# Localisation length and break time of the kicked rotor

If a periodically kicked atom diffuses in momentum and its Floquet states are localised, the diffusion ends after a finite number of kicks. We compute the diffusion rate from the correlations of the kicking force, show that the break time and the localisation length are both proportional to it, and fix the coefficient in a disordered-wire model. Four premises are used, each stated where it is first needed.

## Model and conventions

An atom of mass $m_{\rm a}$ moves along $x$ in a standing wave of period $d$ and wavenumber $G=2\pi/d$. The wave is switched on in instantaneous pulses separated by a time $T$:

$$H=\frac{p^2}{2m_{\rm a}}+\hbar k\cos(Gx)\sum_j\delta(t-jT).$$

Put $\theta=Gx$ and $n=p/\hbar G=-i\,\partial/\partial\theta$. One period, a kick followed by free motion, is described by the Floquet operator

$$U=FB,\qquad B=e^{-ik\cos\theta},\qquad F=e^{-i\tau n^2/2},\qquad \tau=\frac{\hbar G^2T}{m_{\rm a}}. \tag{1}$$

The classical kick strength is $K=k\tau$. A kick changes $n$ by integers, so the fractional part $q$ of $n$ is conserved. At fixed $q$ the atom is a rotor whose momentum states $|n\rangle$ form a lattice of unit spacing. Lengths are counted in sites of this lattice and times in kicks.

**Premise 1.** The motion is the coherent evolution (1), the ratio $\tau/2\pi$ is irrational, and $2q$ is not an integer, so that the lattice has no reflection symmetry $n\to-n$.

Write $A_j=U^{-j}AU^j$ for an operator $A$ after $j$ periods. Since $F$ commutes with $n$, and differentiation gives $B^\dagger nB=n+k\sin\theta$,

$$n_{j+1}=n_j+k\sin\theta_j,\qquad n_N-n_0=k\sum_{j=0}^{N-1}\sin\theta_j. \tag{2}$$

We average uniformly over the initial momentum: $\langle A\rangle$ is the mean of $\langle n|A|n\rangle$ over a stretch of sites whose length tends to infinity. The mean square momentum transfer and the diffusion rate $D$ are defined by

$$\sigma^2(N)=\langle(n_N-n_0)^2\rangle,\qquad \sigma^2(N)\simeq DN\quad\text{during diffusion}.$$

The localisation length $l$ is defined through the amplitude: a Floquet state centred at $n_\alpha$ falls as $e^{-|n-n_\alpha|/l}$, and its probability as $e^{-2|n-n_\alpha|/l}$.

## The diffusion rate

### One period acting on shift operators

For integers $a$ and $b$ define

$$W(a,b)=e^{ib\tau n/2}\,e^{ia\theta}\,e^{ib\tau n/2},\qquad W(a,b)|n\rangle=e^{ib\tau(n+a/2)}|n+a\rangle .$$

The adjoint and inverse of $W(a,b)$ is $W(-a,-b)$. The diagonal elements vanish unless $a=0$. For $a=0$ they are $e^{ib\tau n}$, whose mean is zero for $b\ne0$ by Premise 1. A product of two such operators is a phase times the operator with the summed indices, so

$$\langle W(a,b)\,W(a',b')\rangle=\delta_{a,-a'}\,\delta_{b,-b'}. \tag{3}$$

The free motion multiplies the matrix element between $|n\rangle$ and $|n+a\rangle$ by $e^{i\tau[(n+a)^2-n^2]/2}=e^{ia\tau(n+a/2)}$. Hence

$$F^\dagger W(a,b)F=W(a,a+b).$$

For the kick, note that $Q=e^{ib\tau n/2}$ translates the angle: $Qf(\theta)Q^\dagger=f(\theta+b\tau/2)$. Moving $B^\dagger$ and $B$ inside the two factors $Q$ gives

$$B^\dagger W(a,b)B=Q\,e^{ia\theta}\,e^{ik[\cos(\theta-b\tau/2)-\cos(\theta+b\tau/2)]}\,Q=Q\,e^{ia\theta}\,e^{iK_b\sin\theta}\,Q,$$

where

$$K_b=2k\sin(b\tau/2).$$

The Jacobi–Anger expansion $e^{iz\sin\theta}=\sum_mJ_m(z)e^{im\theta}$ turns the last expression into a sum of operators $W$. Combining the two steps,

$$U^\dagger W(a,b)U=\sum_mJ_m(K_{a+b})\,W(a+m,a+b). \tag{4}$$

We write $K_q$ for $K_1$:

$$K_q=2k\sin(\tau/2).$$

It tends to $K$ when $\tau\to0$ at fixed $K$.

### Force correlations

The right side of (4) contains the identity $W(0,0)$ just when $a=b=0$: one needs $a+b=0$, and then $J_m(0)=\delta_{m0}$ forces $a=0$. The average is therefore unchanged by a period of evolution. By (3) it is also symmetric in the two factors of a product. Thus $\langle\sin\theta_j\sin\theta_{j'}\rangle$ depends on the lag $r=|j-j'|$ alone, and we call it $C(r)$. Squaring (2) gives

$$\sigma^2(N+1)-\sigma^2(N)=k^2\Big[C(0)+2\sum_{r=1}^{N}C(r)\Big]. \tag{5}$$

Now $\sin\theta=[W(1,0)-W(-1,0)]/2i$. Let $P_r(a)$ be the coefficient of $W(a,0)$ in $U^{-r}W(1,0)U^r$. It is real by (4), and taking the adjoint shows that it is also the coefficient of $W(-a,0)$ in $U^{-r}W(-1,0)U^r$. Equation (3) then yields

$$C(r)=\tfrac12\,[P_r(1)-P_r(-1)].$$

This gives $C(0)=\tfrac12$. It also gives $C(1)=0$, because after one step the second index equals 1.

For $r\ge2$, follow the second index through the iteration of (4) and call its value after $j$ steps $b_j$, with $b_0=0$ and $b_1=1$. The first index just before step $j$ is $b_j-b_{j-1}$, so the Bessel order in step $j$ is the second difference $b_{j+1}-2b_j+b_{j-1}$. The path has to end at $b_r=0$. There $K_0=0$ forces $m=0$, and the final first index is $-b_{r-1}$, which has to be $\pm1$. Therefore

$$C(r)=-\frac12\sum_{\rm paths}b_{r-1}\prod_{j=1}^{r-1}J_{b_{j+1}-2b_j+b_{j-1}}(K_{b_j}), \tag{6}$$

where the sum runs over integer sequences with $b_0=b_r=0$, $b_1=1$ and $b_{r-1}=\pm1$.

From here on a Bessel function without an argument is taken at $K_q$. We use $J_{-m}(z)=J_m(-z)=(-1)^mJ_m(z)$. For $r=2$ the single path is $(0,1,0)$. For $r=3$ the paths are $(0,1,1,0)$ and $(0,1,-1,0)$. They give

$$C(2)=-\tfrac12J_2,\qquad C(3)=\tfrac12\,(J_3^2-J_1^2). \tag{7}$$

For $r=4$ the paths are $(0,1,b,\pm1,0)$ with any integer $b$, and

$$C(4)=\frac12\sum_{b=-\infty}^{\infty}J_{b-2}\Big[(-1)^bJ_{b+2}\,J_{2b}(K_b)-J_{b-2}\,J_{2b-2}(K_b)\Big]. \tag{8}$$

The term $b=0$ of this sum is $\tfrac12J_2^2$.

### The rate

A Bessel function of fixed order falls as the inverse square root of a large argument. We accordingly order the paths by the number of their factors with $b_j\neq0$.

**Premise 2.** There is a window of kick numbers in which the increment (5) is constant, and this constant $D$ is given by the paths with at most two such factors.

An interior zero $b_j=0$ contributes the factor 1 and forces $b_{j+1}=-b_{j-1}$, so zeros occur singly. The retained paths are then $(0,1,0)$, the two paths $(0,1,\pm1,0)$, and $(0,1,0,-1,0)$. Inserting their weights in (5),

$$D=\frac{k^2}{2}\Big[1-2J_2+2J_2^2+2\,(J_3^2-J_1^2)\Big]. \tag{9}$$

The recurrences $J_1+J_3=4J_2/K_q$ and $J_1-J_3=2J_2'$ give $J_1^2-J_3^2=8J_2J_2'/K_q$, which is of order $K_q^{-2}$ at large $K_q$. Through order $1/K_q$ the bracket in (9) is thus $1-2J_2+2J_2^2$. As $K_q\to\infty$ the bracket tends to 1 and $D$ to $k^2/2$, the rate for uncorrelated kicks.

## The end of diffusion

Let $U|\alpha\rangle=e^{-i\varepsilon_\alpha}|\alpha\rangle$, with the quasienergy $\varepsilon_\alpha$ defined modulo $2\pi$.

**Premise 3.** The Floquet states form a complete set with distinct quasienergies. There is one state per site, each with an exponential envelope of length $l\gg1$, and the quasienergies of overlapping states are spread evenly around the circle. The length $l$ is the single scale of the localised regime. This means that the mean momentum variance $w^2$ of the states is a fixed multiple of $l^2$, and that the curve $\sigma^2(N)$ beyond the first few kicks has the same shape for all $k$ and $\tau$ once its height and its time scale are scaled out.

### Localisation bounds the spread

With one localised state per site, the average over sites can be taken over the states $\alpha$ instead; we denote this by a bar. Put $\omega_{\alpha\gamma}=\varepsilon_\alpha-\varepsilon_\gamma$. The matrix elements of $n_N-n_0$ are $n_{\alpha\gamma}(e^{iN\omega_{\alpha\gamma}}-1)$, so

$$\sigma^2(N)=\overline{\sum_{\gamma\ne\alpha}4\,|n_{\alpha\gamma}|^2\sin^2(N\omega_{\alpha\gamma}/2)}. \tag{10}$$

By completeness, $\sum_{\gamma\ne\alpha}|n_{\alpha\gamma}|^2$ is the variance of $n$ in the state $\alpha$, whose mean is $w^2$. The squared sine is at most 1 and has the time average $\tfrac12$. Hence $\sigma^2(N)\le4w^2$ for all $N$, and the long-time mean of $\sigma^2$ is the plateau $2w^2$. The linear growth $DN$ cannot continue indefinitely.

### The time at which the spectrum is resolved

To see when the growth stops, take the matrix elements of the first equation in (2). With $s=\sin\theta$,

$$(e^{i\omega_{\alpha\gamma}}-1)\,n_{\alpha\gamma}=k\,s_{\alpha\gamma}.$$

In particular $s_{\alpha\alpha}=0$: a localised Floquet state feels no mean force. Equation (10) becomes

$$\sigma^2(N)=k^2\,\overline{\sum_{\gamma\ne\alpha}|s_{\alpha\gamma}|^2\,\Phi_N(\omega_{\alpha\gamma})},\qquad \Phi_N(\omega)=\frac{\sin^2(N\omega/2)}{\sin^2(\omega/2)}. \tag{11}$$

The kernel $\Phi_N$ has a central peak of height $N^2$ with first zeros at $\omega=\pm2\pi/N$. It equals $\sum_{j,j'=0}^{N-1}e^{i\omega(j-j')}$, so its integral over one period is $2\pi N$.

The operator $s$ connects neighbouring sites, so the lines that carry the weight in (11) come from the states $\gamma$ that overlap $\alpha$. With one state per site, we count them by the participation number of the probability envelope,

$$M=\frac{\left(\int e^{-2|y|/l}\,dy\right)^2}{\int e^{-4|y|/l}\,dy}=\frac{l^2}{l/2}=2l .$$

Their mean quasienergy spacing is $\delta=2\pi/M=\pi/l$.

As long as $2\pi/N\gg\delta$, the central peak covers many lines, and the weights $|s_{\alpha\gamma}|^2$ can be replaced by a smooth density $S(\omega)$. When $S$ is constant across the peak, (11) gives

$$\sigma^2(N)\simeq2\pi k^2S(0)\,N .$$

This is the diffusive regime. The correlations $C(r)$ are the Fourier coefficients of the line density, so $2\pi k^2S(0)$ is the sum of correlations in (5), that is, $D$.

There is no line at $\omega=0$, and the nearest lines lie at a distance of order $\delta$. Once $2\pi/N$ falls below $\delta$, the central peak no longer reaches them. Each term of (10) then oscillates about its mean, and $\sigma^2$ levels off. We define the **break time** as the kick number at which the first zero of the kernel equals the spacing:

$$N^*=\frac{2\pi}{\delta}=2l. \tag{12}$$

### Self-consistency

The curve $\sigma^2(N)$ has the time scale $N^*$ and the height $2w^2$. By Premise 3 its initial slope $D$ is a fixed multiple of $2w^2/N^*$, and $w^2$ is a fixed multiple of $l^2$. So $DN^*=c\,l^2$, with a pure number $c$ independent of $k$ and $\tau$. Together with (12) this gives

$$l=\frac{2D}{c},\qquad N^*=\frac{4D}{c}. \tag{13}$$

Both quantities are proportional to $D$. The reason is that in $N$ kicks the atom explores a number of states of order $\sqrt{DN}$, while the number of quasienergies it can resolve grows as $N$. The second number overtakes the first at $N$ of order $D$.

## The coefficient

### The momentum lattice as a wire

The number $c$ follows from a model of how the states decay. The kick has the matrix elements

$$\langle n+m|B|n\rangle=(-i)^mJ_m(k).$$

Since $\sum_mm^2J_m^2(k)=k^2/2$, one kick couples sites over a range of order $k$. For $k\gg1$ the lattice thus carries many propagating channels at each quasienergy. The matrix elements are even in $m$, so $F^{1/2}BF^{1/2}$, which is unitarily equivalent to $U$, is a symmetric matrix. This is time-reversal invariance.

**Premise 4.** For $k\gg1$ the phases $\tau n^2/2$ act as disorder. A segment of $L$ sites behaves as a time-reversal-invariant wire with many channels, built from independent, weakly reflecting slices that mix the channels isotropically. Its statistics do not depend on the quasienergy. Short segments conduct diffusively with the rate $D$, with conductance fluctuations small compared with the mean. The tails of a Floquet state follow the most slowly decaying channel.

Write the transmission eigenvalues of the segment as $\mathcal T_\mu=1/(1+\lambda_\mu)$ with $\lambda_\mu\ge0$. For such a wire they obey the Dorokhov–Mello–Pereyra–Kumar equation. For the disorder mean $\mathbb E$ of a function $f$ of the $\lambda_\mu$ it reads

$$\frac{d\,\mathbb Ef}{dL}=\frac{2}{\Lambda}\,\mathbb E\sum_\mu\frac1\Delta\,\partial_\mu\big[\lambda_\mu(1+\lambda_\mu)\,\Delta\,\partial_\mu f\big], \tag{14}$$

with $\partial_\mu=\partial/\partial\lambda_\mu$ and $\Delta=\prod_{\mu<\nu}|\lambda_\mu-\lambda_\nu|$. The slices enter through the single length $\Lambda$. Carrying out the derivative, the term $\mu$ of the sum is

$$\lambda_\mu(1+\lambda_\mu)\,\partial_\mu^2f+\Big[1+2\lambda_\mu+\sum_{\nu\ne\mu}\frac{\lambda_\mu(1+\lambda_\mu)}{\lambda_\mu-\lambda_\nu}\Big]\partial_\mu f. \tag{15}$$

We apply this to long segments, which relate $\Lambda$ to $l$, and to short ones, which relate $\Lambda$ to $D$.

### Long segments

Take $f=\ln(1+\lambda_\mu)=-\ln\mathcal T_\mu$, with the $\lambda_\mu$ numbered in increasing order. Then $\partial_\mu f=\mathcal T_\mu$ and $\partial_\mu^2f=-\mathcal T_\mu^2$. The parts of (15) without the sum over $\nu$ add up to $-(1-\mathcal T_\mu)+(2-\mathcal T_\mu)=1$, so

$$-\frac{d\,\mathbb E\ln\mathcal T_\mu}{dL}=\frac2\Lambda\,\mathbb E\Big[1+\sum_{\nu\ne\mu}\frac{\lambda_\mu}{\lambda_\mu-\lambda_\nu}\Big].$$

For $L\gg\Lambda$ we seek a solution with $1\ll\lambda_1\ll\lambda_2\ll\cdots$. Each fraction then tends to 1 for $\nu<\mu$ and to 0 for $\nu>\mu$, and the right side becomes $2\mu/\Lambda$. These rates differ from channel to channel, so the $\lambda_\mu$ separate exponentially, as supposed. The slowest channel has $\mathbb E\ln\mathcal T_1\simeq-2L/\Lambda$. Its amplitude $\sqrt{\mathcal T_1}$ decays as $e^{-L/\Lambda}$, and by Premise 4

$$l=\Lambda. \tag{16}$$

### Short segments

Take for $f$ the dimensionless conductance $g=\sum_\mu\mathcal T_\mu$. Now $\partial_\mu f=-\mathcal T_\mu^2$ and $\partial_\mu^2f=2\mathcal T_\mu^3$. The parts of (15) without the sum over $\nu$ give

$$2\mathcal T_\mu(1-\mathcal T_\mu)-\mathcal T_\mu(2-\mathcal T_\mu)=-\mathcal T_\mu^2 .$$

The two terms that belong to a pair $\mu,\nu$ combine to

$$-\frac{1-\mathcal T_\mu}{\lambda_\mu-\lambda_\nu}-\frac{1-\mathcal T_\nu}{\lambda_\nu-\lambda_\mu}=-\mathcal T_\mu\mathcal T_\nu .$$

Using $2\sum_{\mu<\nu}\mathcal T_\mu\mathcal T_\nu=g^2-\sum_\mu\mathcal T_\mu^2$, we obtain

$$\frac{d\,\mathbb Eg}{dL}=-\frac1\Lambda\,\mathbb E\Big[g^2+\sum_\mu\mathcal T_\mu^2\Big].$$

Because $\sum_\mu\mathcal T_\mu^2\le g$, the second term is smaller than the first by at least a factor $g$, and we drop it for $g\gg1$. By Premise 4 we may also put $\mathbb Eg^2=(\mathbb Eg)^2$. Integration gives $1/\mathbb Eg=1/g_0+L/\Lambda$, where $g_0$, the conductance at $L=0$, is the number of channels. For $\Lambda/g_0\ll L\ll\Lambda$ this is Ohm's law,

$$\mathbb Eg=\frac{\Lambda}{L}. \tag{17}$$

The same conductance can be expressed through $D$. Raise the occupation of every state on one side of the segment by $\rho$. With one state per site, $\rho$ is also the excess density. By the Landauer formula, a quasienergy interval $d\varepsilon$ carries the current $\rho\,g\,d\varepsilon/2\pi$ per kick, so the whole circle carries $\rho\,\mathbb Eg$.

On the other hand, a density whose variance grows as $DN$ obeys a diffusion equation with the coefficient $D/2$. Fick's law gives the current $(D/2)\rho/L$. Equating the two currents,

$$\mathbb Eg=\frac{D}{2L}. \tag{18}$$

### Result

Equations (17) and (18) give $\Lambda=D/2$. With (16), (12) and (9),

$$\boxed{\,l=\frac D2=\frac{k^2}{4}\Big[1-2J_2+2J_2^2+2\,(J_3^2-J_1^2)\Big],\qquad N^*=D\,} \tag{19}$$

so that $c=4$ in (13). The proportionality to $D$ rests on Premises 1 to 3. The coefficient of $l$ rests on Premise 4 as well, and that of $N^*$ in addition on the definition (12).

For uncorrelated kicks (19) reduces to $l=k^2/4$ and $N^*=k^2/2$. In physical units the localisation length is the momentum $\hbar Gl$ and the break time is $N^*T$. If $\tau\to0$ at fixed $K$, the bracket tends to a constant and $k=K/\tau$, so the break time in kicks grows as $\tau^{-2}$.

## Illustration: a rubidium rotor near the accelerator mode

In terms of $I=\tau n$ the classical motion is the standard map,

$$I'=I+K\sin\theta,\qquad \theta'=\theta+I'.$$

If $I$ is a multiple of $2\pi$ and $K\sin\theta=2\pi$, the angle returns to its value modulo $2\pi$ while $I$ gains $2\pi$ at every kick. This orbit is the accelerator mode, and it exists for $K\ge2\pi$. The linearised map has determinant 1 and trace $2+K\cos\theta$. On the branch $K\cos\theta=-\sqrt{K^2-4\pi^2}$ the trace lies between $-2$ and $2$, and the orbit is stable, for $2\pi<K<\sqrt{4\pi^2+16}$, that is, from 6.28 to 7.45.

Along this orbit $\sin\theta_j$ is constant, so its force correlation does not decay. We therefore take an assumed kick strength $K$ = 6.2, just below the threshold, and adopt Premises 1 to 4 for the model.

The atom is $^{87}$Rb, of mass 86.909 amu. The standing wave has an assumed period $d$ = 400 nm and an assumed pulse interval $T$ = 4 μs. Then $\tau$ = 0.721, $k$ = 8.60 and $K_q$ = 6.07. The Bessel functions are $J_1$ = −0.263, $J_2$ = −0.255 and $J_3$ = 0.0947.

| Quantity | Formula | Value |
|---|---|---|
| Correlation at lag 2 | (7) | 0.128 |
| Correlation at lag 3 | (7) | −0.0301 |
| Correlation at lag 4, all paths | (8) | 0.0818 |
| Increment of $\sigma^2$ at the fifth kick | (5), (7), (8) | 63.5 |
| Rate for uncorrelated kicks | $k^2/2$ | 37.0 |
| Diffusion rate $D$ | (9) | 56.2 |
| Localisation length $l$ in sites | (19) | 28.1 |
| Quasienergy spacing $\delta$ | $\pi/l$ | 0.112 |
| Break time $N^*$ in kicks | (12) | 56.2 |

Here $J_2$ is negative, so kicks two periods apart are positively correlated. The paths retained in (9) raise $D$, $l$ and $N^*$ above their values for uncorrelated kicks by the common factor 1.52; without them $l$ would be 18.5 sites. In this model the break time is $N^*T$ = 225 μs, and the amplitude of a Floquet state falls by a factor $e$ over a velocity interval $\hbar Gl/m_{\rm a}$ = 0.322 m/s.

The localisation length $l$ from (19) is plotted against the kick strength $K$ at fixed $\tau$ = 0.721, together with its value $k^2/4$ for uncorrelated kicks; the break time $N^*=2l$ follows the same curve. The force correlations make $l$ oscillate about this parabola, mainly through the term $-2J_2$, and the example at $K$ = 6.2 lies in a range where they lengthen it. The curve rests on Premise 2, so it leaves out the undamped correlation of an accelerator mode wherever such an orbit is stable.

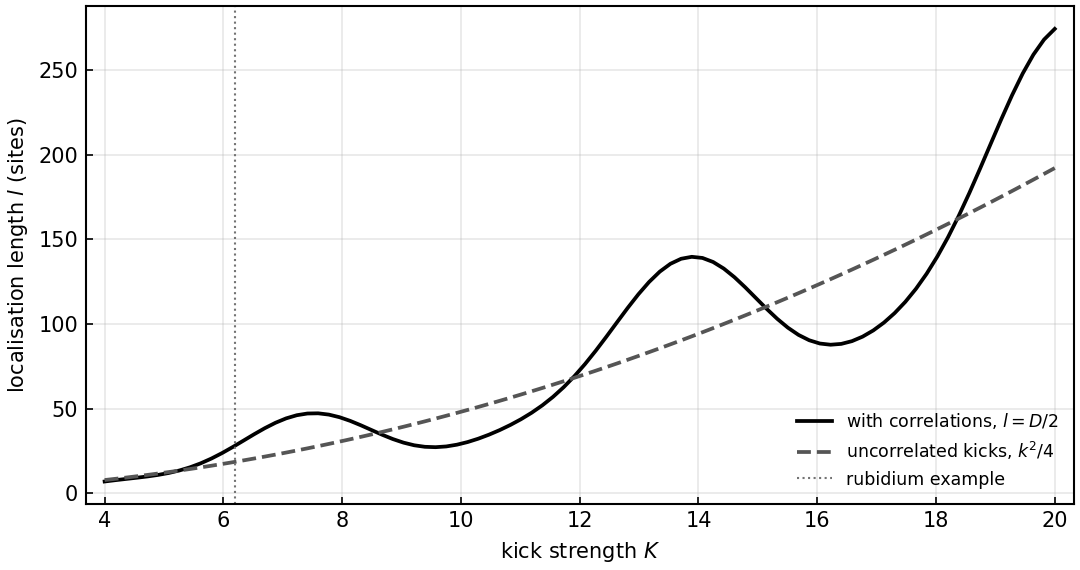

